# Indium loss from InAs under an As₂ beam: predicting the response

An InAs substrate is held at 800 K in the growth chamber, with the indium shutter closed and an As₂ beam on. Indium evaporates. This page derives how the loss depends on the beam, then predicts what happens when the beam or the temperature is changed.

## Premises and conventions

- $F$ is the indium loss in atoms per area and time. $F_i$ is the incident As₂ flux in **molecules** per area and time.
- Indium leaves as atoms and arsenic leaves as As₂. All incident As₂ accommodates and re-evaporates.
- The surface is in local equilibrium with solid InAs of unit activity, and its composition is steady. Accommodation coefficients are one.
- No liquid indium is present. This also holds for the reference state without a beam, whose indium loss is called $F_0$.

## Derivation

The reaction InAs(s) ⇌ In(g) + ½ As₂(g) fixes the product $p_{\rm In}\,p_{\rm As_2}^{1/2}=K_p(T)$. With unit accommodation, each species leaves at the Hertz–Knudsen flux $p/\sqrt{2\pi m k_BT}$ of its equilibrium pressure. If $G$ is the outgoing As₂ flux, then

$$F\,G^{1/2}=C(T),\qquad C=\frac{K_p}{(2\pi m_{\rm In}k_BT)^{1/2}(2\pi m_{\rm As_2}k_BT)^{1/4}} .$$

The outgoing As₂ consists of the re-evaporated beam and the arsenic released by the crystal. Each lost indium atom releases one arsenic atom, or half a molecule:

$$G=F_i+\tfrac12F .$$

Without a beam, $G=F_0/2$, so $C^2=F_0^3/2$. Squaring the first relation and inserting $G$ gives

$$F^2\left(F_i+\tfrac12F\right)=\tfrac12F_0^3 .$$

Division by $F_0^3/2$, with $x=F/F_0$ and $r=2F_i/F_0$, yields

$$\boxed{x^2(x+r)=1}$$

The left side grows steadily with $x>0$ from zero without bound, so there is one positive root. For $r>0$ the left side exceeds 1 at $x=1$, hence $x<1$: the beam suppresses the loss. Writing $x=(r+x)^{-1/2}$ and using $0<x<1$ gives the bracket

$$(1+r)^{-1/2}<x<r^{-1/2}.$$

Both bounds approach $r^{-1/2}$ for large $r$. For strong arsenic supply the loss therefore falls as $F_i^{-1/2}$.

## Two sensitivities

**Beam flux.** Solving for $r=x^{-2}-x$ and differentiating at fixed temperature gives

$$\frac{d\ln F}{d\ln F_i}=-n,\qquad n=\frac{1-x^3}{2+x^3}.$$

For $0<x<1$, $n$ lies between 0 and ½. It increases as $x$ falls, that is, as the beam is strengthened.

**Temperature.** Let $C\propto e^{-E/k_BT}$ with constant $E$ over the interval considered. Since $F_0^3=2C^2$, the beam-free loss has activation energy $2E/3$. At fixed $F_i$, differentiating $F^2(F+2F_i)=2C^2$ and using $F/(F+2F_i)=x^3$ gives

$$E_{\rm app}=-\frac{d\ln F}{d(1/k_BT)}=\frac{2E}{2+x^3}.$$

This rises from $2E/3$ without a beam towards $E$ under a strong beam.

## Starting point

The numbers below belong to a model InAs surface. Its assumed beam-free loss at 800 K is $F_0=$ 2 × 10¹³ cm⁻² s⁻¹, and its assumed activation energy is $E=$ 4 eV. The beam is set to $F_i=$ 2 × 10¹⁴ cm⁻² s⁻¹.

Then $r=$ 20, and the cubic gives $x=$ 0.222. The indium loss is $F=$ 4.45 × 10¹² cm⁻² s⁻¹. The local exponent is $n=$ 0.492, and the apparent activation energy is 3.98 eV.

## Question

Predict the sign and size of the change in $F$ for A to C, and the required beam for D. Reason first, then calculate.

- **A.** The As₂ flux is quadrupled at 800 K.
- **B.** The As₂ flux is cut to one quarter at 800 K.
- **C.** The substrate is warmed to 810 K with the original beam.
- **D.** The substrate is warmed to 810 K, and the beam is adjusted to restore the original indium loss.

## Reasoning first

**A: the loss falls, by less than half.** More outgoing arsenic requires less outgoing indium at fixed $C$. Because $n<\tfrac12$, a fourfold beam leaves more than $4^{-1/2}=\tfrac12$ of the loss. Because $n$ grows along the way, the remaining fraction is below $4^{-n}$ evaluated at the starting point, which is 0.506.

**B: the loss rises, but does not double.** Here $n$ shrinks along the way, so the factor stays below $4^{n}=$ 1.98. The crystal's own arsenic makes up a growing share of $G$ and softens the effect of the missing beam.

**C: the loss rises, and the protection weakens.** The apparent activation energy lies between $2E/3$ and $E$. With

$$\delta=\frac1{k_BT_1}-\frac1{k_BT_2},$$

where $T_1$ and $T_2$ are the initial and final temperatures, the factor must lie between $e^{2E\delta/3}=$ 1.61 and $e^{E\delta}=$ 2.05. Also, $F_0$ rises while $F_i$ stays fixed. Thus $r$ falls and the relative loss $x$ rises.

**D: the beam must be raised.** At fixed $F$, the product $F G^{1/2}=C$ requires $G$ to grow as $C^2$, by the factor $g=e^{2E\delta}=$ 4.19. The crystal's contribution $F/2$ does not grow, so the beam must supply the whole increase. Its own factor therefore exceeds $g$.

## Then the calculation

For A and B, replace $r$ by $4r$ and $r/4$ in the cubic. For C, first calculate

$$F_0(T_2)=F_0(T_1)e^{2E\delta/3},$$

which gives 3.22 × 10¹³ cm⁻² s⁻¹. The new ratio is $r=$ 12.4, with root $x=$ 0.281. Multiplying this root by the **new** $F_0$ gives the loss.

For D, the arsenic balance gives the new beam directly:

$$F_i'=g\left(F_i+\tfrac12F\right)-\tfrac12F .$$

| Case | As₂ flux (cm⁻² s⁻¹) | Indium loss (cm⁻² s⁻¹) | Loss relative to start |
|---|---:|---:|---:|
| Start | 2 × 10¹⁴ | 4.45 × 10¹² | 1 |
| A | 8.00 × 10¹⁴ | 2.23 × 10¹² | 0.502 |
| B | 5.00 × 10¹³ | 8.58 × 10¹² | 1.93 |
| C | 2 × 10¹⁴ | 9.05 × 10¹² | 2.04 |
| D | 8.45 × 10¹⁴ | 4.45 × 10¹² | 1 |

In A the loss falls by 49.8 %. In B it rises by 93.0 %, and in C by 104 %. Case D needs 4.23 times the original beam, which is more than $g$, as predicted.

The factors in A and B are not reciprocals: their product is 0.970, below one. This follows from the growth of $n$ with beam flux. Restoring the loss in D takes a larger factor in the beam than the factor by which warming raised the loss in C, because indium loss responds to the beam with an exponent below one half.

Both curves are nearly flat at weak beams and steepen as the beam is strengthened. They show the indium loss $F$ against the As₂ flux $F_i$ at 800 K and 810 K, with $F_0(T_1)=$ 2 × 10¹³ cm⁻² s⁻¹ and $E=$ 4 eV held fixed. Case C is the upward step between the curves at the original beam; case D then follows the warmer curve down to the starting loss, which it reaches at the stronger beam.

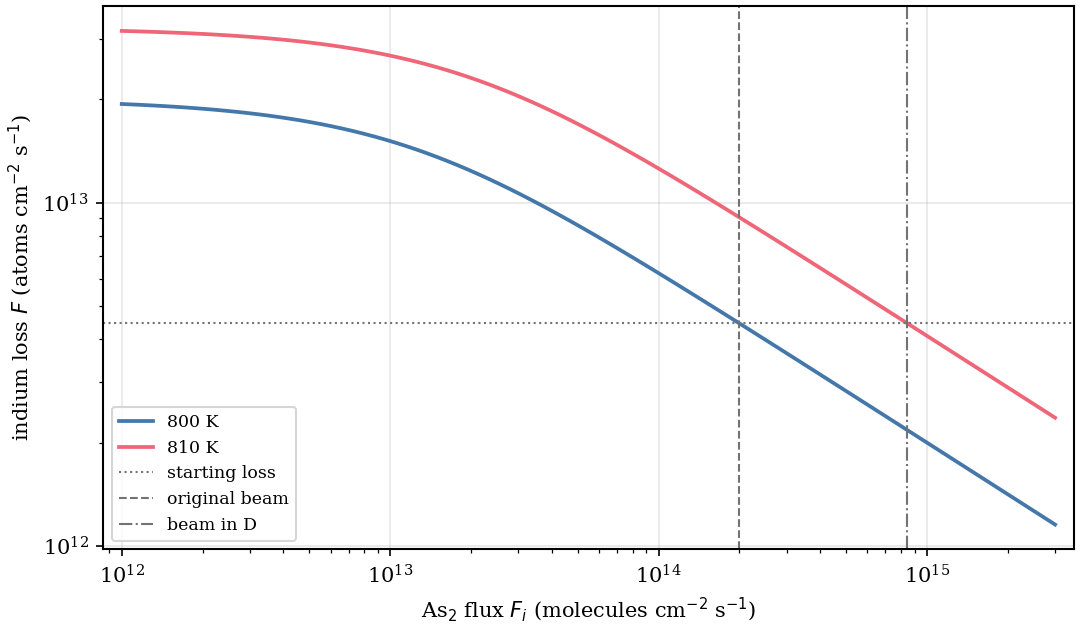

